# How far to strain the cell: optimal amplitude for finite-difference elastic constants

An elastic constant obtained from a few strained-cell calculations carries two errors that pull in opposite directions. A small strain magnifies the noise of the computed energies or stresses, and a large strain brings in the anharmonic part of the energy curve. This tutorial derives the strain that minimises the sum, finds the regimes on either side, and applies the result to a diamond-like model crystal with an energy noise of 0.1 meV per cell.

## 1. Conventions and the two estimates

Stretch a cubic crystal along one cube axis by the factor $\lambda$, with the lateral lengths fixed. The strain is the Lagrange strain $\eta=(\lambda^2-1)/2$. Let $E(\eta)$ be the energy per cell, $V$ the volume of that cell at $\eta=0$, and

$$w(\eta)=\frac{E(\eta)}{V},\qquad t(\eta)=\frac{dw}{d\eta},\qquad w_n=\left.\frac{d^nw}{d\eta^n}\right|_{0}.$$

The wanted constant is $C=w_2$, which is $C_{11}$ for this strain. Internal atomic coordinates are relaxed at each strain, and $w$ is taken to be smooth.

The stress $t$ is the one conjugate to $\eta$. If a program prints the Cauchy stress $\sigma$ along the stretched axis, the work per reference volume is $dw=\sigma\,d\lambda$, because the lateral lengths do not change. Since $d\eta=\lambda\,d\lambda$, the conversion is $t=\sigma/\lambda$.

With strain amplitude $\delta$, the two estimates are

$$C_S=\frac{t(\delta)-t(-\delta)}{2\delta},\qquad C_E=\frac{E(\delta)-2E(0)+E(-\delta)}{V\delta^2}.$$

Insert the Taylor series of $w$. A residual stress $w_1$ and the cubic coefficient $w_3$ cancel in both, leaving

$$C_S=C+\frac{w_4\delta^2}{6}+\frac{w_6\delta^4}{120}+\dots,\qquad C_E=C+\frac{w_4\delta^2}{12}+\frac{w_6\delta^4}{360}+\dots$$

The third strain derivative of the stress is the fourth strain derivative of $E/V$, so one coefficient, $Q=|w_4|$, governs both truncation errors.

For the noise, let each computed energy be wrong by at most $u$ and each stress by at most $s$, independently of $\delta$. The energy weights are $1,-2,1$, and their magnitudes add to 4. The two stress errors add to at most $2s$, which is then divided by $2\delta$. With the truncation kept to its leading term, the worst-case errors are

$$B_S=\frac{Q\delta^2}{6}+\frac{s}{\delta},\qquad B_E=\frac{Q\delta^2}{12}+\frac{4u}{V\delta^2}.$$

## 2. Dimensional analysis

Strain has no dimension, while $Q$, $s$, $u/V$ and the error are all pressures. Energies enter $C_E$ through $E/V$, so their noise enters as $u/V$. The available dimensionless noise numbers are therefore

$$n_S=\frac{s}{Q},\qquad n_E=\frac{u}{VQ}.$$

The optimal strain must be a function of the noise number, and the least error must be $Q$ times another such function. Dimensional analysis leaves these functions open; the balance of the two error terms supplies them.

Setting $dB_S/d\delta=0$ gives $Q\delta/3=s/\delta^2$. Setting $dB_E/d\delta=0$ gives $Q\delta/6=8u/(V\delta^3)$. Hence

$$\delta_S=(3n_S)^{1/3}=\left(\frac{3s}{Q}\right)^{1/3},\qquad \delta_E=(48n_E)^{1/4}=\left(\frac{48u}{VQ}\right)^{1/4},$$

and substitution gives the least errors

$$B_S^*=\frac{Q\delta_S^2}{2}=\frac{Q}{2}(3n_S)^{2/3},\qquad B_E^*=\frac{Q\delta_E^2}{6}=2Q\sqrt{\frac{n_E}{3}}.$$

The constant $C$ does not appear in either optimal strain at given $Q$. It enters when the error is quoted as the fraction $B/C$.

The exponents show what a quieter calculation buys. Reducing $u$ by a factor of 100 reduces $B_E^*$ by 10. Reducing $s$ by a factor of 8 reduces $B_S^*$ by 4.

## 3. Small and large amplitude

Measure the amplitude from its optimum, $x=\delta/\delta_S$ or $x=\delta/\delta_E$. All material and noise parameters then drop out of the shape:

$$\frac{B_S}{B_S^*}=\frac{x^2+2/x}{3},\qquad \frac{B_E}{B_E^*}=\frac{x^2+x^{-2}}{2}.$$

**Small amplitude.** Noise leads, and truncation is the correction:

$$B_S=\frac{s}{\delta}\left(1+\frac{x^3}{2}\right),\qquad B_E=\frac{4u}{V\delta^2}\left(1+x^4\right).$$

**Large amplitude.** Truncation leads, and noise is the correction:

$$B_S=\frac{Q\delta^2}{6}\left(1+\frac{2}{x^3}\right),\qquad B_E=\frac{Q\delta^2}{12}\left(1+\frac{1}{x^4}\right).$$

**Crossover.** For energies the two terms are equal at the optimum, $x=1$. For stresses they are equal at $x=2^{1/3}$; at the optimum itself, noise is twice the truncation error.

**Near the optimum.** Put $x=e^{\ell}$. Expansion in $\ell$ gives

$$\frac{B_S}{B_S^*}=1+\ell^2+\dots,\qquad \frac{B_E}{B_E^*}=1+2\ell^2+\dots$$

A missed optimum costs an error of second order. If the amplitude is off by a factor of two, the energy result worsens by 17/8 in either direction. The stress result worsens by 5/3 when the strain is too large and by 17/12 when it is too small.

This also tells how well $Q$ must be known. Since $\delta_E\propto Q^{-1/4}$, a guess of $Q$ that is wrong by a factor of 4 gives $x^2=2$ or $1/2$ and raises the error by the factor 5/4.

## 4. The other parameters

**Noise at fixed amplitude.** Suppose a script has one strain built in. At fixed $\delta$, lowering the noise helps until truncation takes over. The crossovers are

$$u_c=\frac{VQ\delta^4}{48},\qquad s_c=\frac{Q\delta^3}{6}.$$

For $u\ll u_c$ the error tends to the floor $Q\delta^2/12$, with relative correction $u/u_c$. For $u\gg u_c$ it is proportional to $u$, with relative correction $u_c/u$. The same holds for stresses with $s_c$ and the floor $Q\delta^2/6$.

**Cell size.** Let the calculation contain $N$ copies of a cell and let the total energy noise grow as $N^p$. Then $u/V\propto N^{p-1}$, so

$$\delta_E\propto N^{(p-1)/4},\qquad B_E^*\propto N^{(p-1)/2}.$$

Noise proportional to cell size ($p=1$) leaves the optimum where it was. A fixed total noise ($p=0$) lets a larger cell use a smaller strain and reach a smaller error.

**Anharmonicity, large $Q$ or low noise.** Keep the sixth derivative, with $w_6$ of the same sign as $w_4$, and write $S=|w_6|$. The energy optimum now satisfies

$$\frac{Q\delta^4}{6}+\frac{S\delta^6}{90}=\frac{8u}{V}.$$

When the first term leads, linearising about $\delta_E$ gives

$$\delta=\delta_E\left(1-\frac{S\delta_E^2}{60Q}+\dots\right).$$

For stresses the condition is $Q\delta^3/3+S\delta^5/30=s$, and the same step gives $\delta=\delta_S\left(1-S\delta_S^2/(30Q)+\dots\right)$.

**Anharmonicity, small $Q$.** When the sixth-order term leads and higher derivatives are left out, the energy optimum becomes

$$\delta_6=\left(\frac{720u}{VS}\right)^{1/6},\qquad \delta^2=\delta_6^2-\frac{5Q}{S}+\dots$$

The fourth-root law has turned into a sixth-root law. The two terms on the left of the energy condition are equal at $\delta_\times=\sqrt{15Q/S}$, which marks the crossover. For stresses the corresponding strain is $\sqrt{10Q/S}$.

**Random instead of worst-case noise.** Suppose the errors are independent with zero mean and standard deviations $u$ and $s$. The noise variances of the estimates are $6u^2/(V^2\delta^4)$ and $s^2/(2\delta^2)$. Minimising squared truncation error plus variance gives

$$\delta_E^{\rm rms}=\left(\frac{12\sqrt6\,u}{VQ}\right)^{1/4},\qquad \delta_S^{\rm rms}=\left(\frac{3s}{Q}\right)^{1/3}.$$

The stress optimum is unchanged. The energy optimum is multiplied by $(\sqrt6/4)^{1/4}$, or 0.885.

## 5. Energies or stresses?

Equating $B_S^*$ and $B_E^*$ gives the stress noise at which the two methods tie:

$$s_\times=\frac{8Q}{3}\left(\frac{u}{3VQ}\right)^{3/4}.$$

Below $s_\times$ the stress method has the smaller least error; above it, the energy method does.

A special case shows the scaling. If the two noises are equal as pressures, $s=u/V$, then $n_S=n_E=n$ and

$$\frac{B_S^*}{B_E^*}=\frac{3^{7/6}}{4}\,n^{1/6}.$$

The ratio tends to zero as the noise does, so under this premise stresses win at low noise. The tie would lie at $n=4^6/3^7$, or 1.87.

## 6. Numbers for a diamond-like model

Take $C=$ 1079 GPa, the compiled $C_{11}$ of diamond (300 K; Ioffe Institute). The energy noise is $u=$ 0.1 meV per cell. The remaining inputs are assumed parameters of the model: a cell volume $V=$ 11 Å³, a stress noise $s=$ 0.05 GPa, and the energy curve

$$w(\eta)=\frac{C}{2a^2}\left(1-e^{-a\eta}\right)^2$$

with the assumed value $a=$ 2. Differentiation at $\eta=0$ gives

$$w_2=C,\quad w_3=-3aC,\quad w_4=7a^2C,\quad w_6=31a^4C.$$

Thus $Q=$ 3.02 × 10⁴ GPa and $S=$ 5.35 × 10⁵ GPa. The energy noise corresponds to a pressure $u/V=$ 1.46 MPa. The results are:

| Quantity | Energy method | Stress method |
|---|---:|---:|
| Noise number | 4.82 × 10⁻⁸ | 1.65 × 10⁻⁶ |
| Optimal strain | 0.0390 | 0.0171 |
| Least worst-case error (GPa) | 7.66 | 4.40 |
| The same as a percentage of $C$ | 0.710 | 0.407 |

The tie between the methods lies at $s_\times=$ 0.115 GPa. The assumed stress noise is below this, so the stress method has the smaller least error in the model.

The next table scans the amplitude. Errors are in GPa.

| $\delta$ | Energy: truncation | Energy: noise | $B_E$ | $B_S$ |
|---:|---:|---:|---:|---:|
| 0.005 | 0.0629 | 233 | 233 | 10.1 |
| 0.01 | 0.252 | 58.3 | 58.5 | 5.50 |
| 0.02 | 1.01 | 14.6 | 15.6 | 4.51 |
| 0.04 | 4.03 | 3.64 | 7.67 | 9.31 |
| 0.08 | 16.1 | 0.910 | 17.0 | 32.9 |

Among these amplitudes, $B_E$ is least at 0.04 and $B_S$ at 0.02. One strain setting for both methods would therefore handicap one of them. With the amplitude fixed at 0.01, the energy noise would have to fall to $u_c=$ 4.32 × 10⁻⁴ meV per cell before truncation became the equal partner.

Each method has a single valley of least error, and the valley for stresses lies at the smaller strain; to the right of the point where the curves cross, the energy method has the smaller error. The curves are the leading-order worst-case errors $B_E$ and $B_S$ against the amplitude $\delta$, with $Q=$ 3.02 × 10⁴ GPa, $V=$ 11 Å³, $u=$ 0.1 meV and $s=$ 0.05 GPa held fixed. The vertical lines mark the optimal strains $\delta_S=$ 0.0171 and $\delta_E=$ 0.0390.

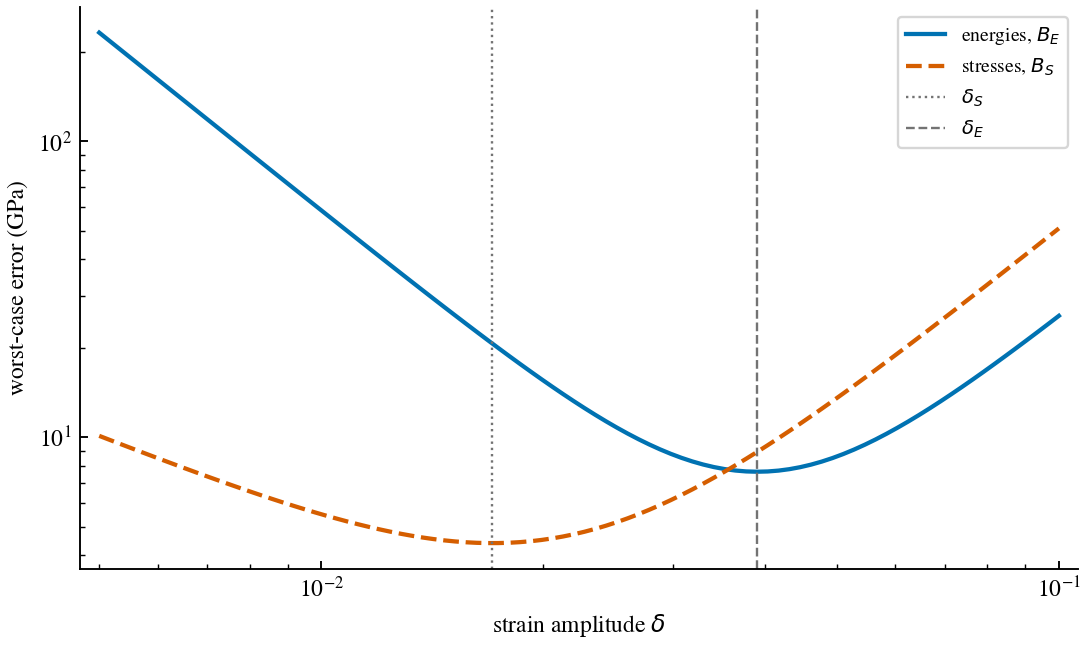

The sixth derivative lowers the optimal energy strain by 0.0449 % of its value. The crossover to the sixth-root law would lie at $\delta_\times=$ 0.920. Lagrange strain cannot fall to $-1/2$, because $\lambda^2=1+2\eta$ must stay positive, so $\delta<1/2$. The crossover is outside this range, and the fourth-order term leads the sixth-order term at every allowed amplitude of the model.

## 7. The usable window for a target error

Let a tolerance $\tau$ on $C$ be given. Let $r=\tau/B_E^*$. The condition $B_E\le\tau$ reads $x^2+x^{-2}\le2r$, so

$$r-\sqrt{r^2-1}\;\le\;\left(\frac{\delta}{\delta_E}\right)^2\;\le\;r+\sqrt{r^2-1}.$$

For $r<1$ no amplitude meets the target. The largest admissible noise follows from $r=1$:

$$u_{\max}=\frac{3V\tau^2}{4Q}.$$

Just above this threshold, $r-1\ll1$, the window is narrow: $|\ln x|\le\sqrt{(r-1)/2}$ to leading order. For $r\gg1$ the edges separate into a noise limit and a truncation limit,

$$\delta_{\min}=\sqrt{\frac{4u}{V\tau}}\left(1+\frac{1}{8r^2}+\dots\right),\qquad \delta_{\max}=\sqrt{\frac{12\tau}{Q}}\left(1-\frac{1}{8r^2}+\dots\right).$$

For a tolerance of 1 % of $C$, the model has $r=$ 1.41. The full formula gives a window from 0.0252 to 0.0604, and the largest admissible noise is 0.198 meV per cell.

## 8. The strain measure is part of the answer

Suppose a script steps the engineering strain $e=\lambda-1$ in place of $\eta$. Then $\eta=e+e^2/2$, and the chain rule gives at zero strain

$$\frac{d^2w}{de^2}=w_2+w_1,\qquad \frac{d^4w}{de^4}=w_4+6w_3+3w_2.$$

Without residual stress, $w_1=0$, both measures yield the same $C$. Their truncation errors differ. In the model the new fourth derivative is $(7a^2-18a+3)C$, or −5400 GPa. With its magnitude in place of $Q$, the energy optimum moves to $e=$ 0.0600 and the least error becomes 3.24 GPa.

The new coefficient vanishes at $a=(9+2\sqrt{15})/7$, or 2.39. A change of strain measure can thus lead into the small-$Q$ regime of Section 4. A value of $Q$ should be passed on together with the strain measure it belongs to.

## 9. Getting $Q$ from the same calculations

Two amplitudes suffice to estimate $w_4$. Evaluate $C_E$ at $\delta$ and $2\delta$ and form

$$w_4^{\rm est}=\frac{4\left[C_E(2\delta)-C_E(\delta)\right]}{\delta^2}=w_4+\frac{w_6\delta^2}{6}+\dots$$

The five energies enter the bracket with weights whose magnitudes add to $4/(V\delta^2)$, since $E(0)$ is shared. The worst-case noise of the estimate is therefore $16u/(V\delta^4)$. At $\delta=k\delta_E$ this is the fraction $1/(3k^4)$ of $Q$.

The choice $k=1$ leaves an uncertainty of one third, and $k=2$ reduces it to 1/48. For the model at $k=2$, the sixth-derivative term shifts the estimate by 1.80 %.

The working sequence is then:

1. Fix the strain measure and the matching stress, and estimate the noise $u$ or $s$.
2. Guess $Q$, compute $\delta_E$, and run the five energies at $0$, $\pm2\delta_E$ and $\pm4\delta_E$, provided that $4\delta_E<1/2$.
3. Replace the guess by $|w_4^{\rm est}|$ and recompute the optimal strain.
4. Evaluate $C$ at that strain and quote $B_E^*$ or $B_S^*$ as the leading-order worst-case error for $Q=|w_4^{\rm est}|$, not counting the error of that estimate.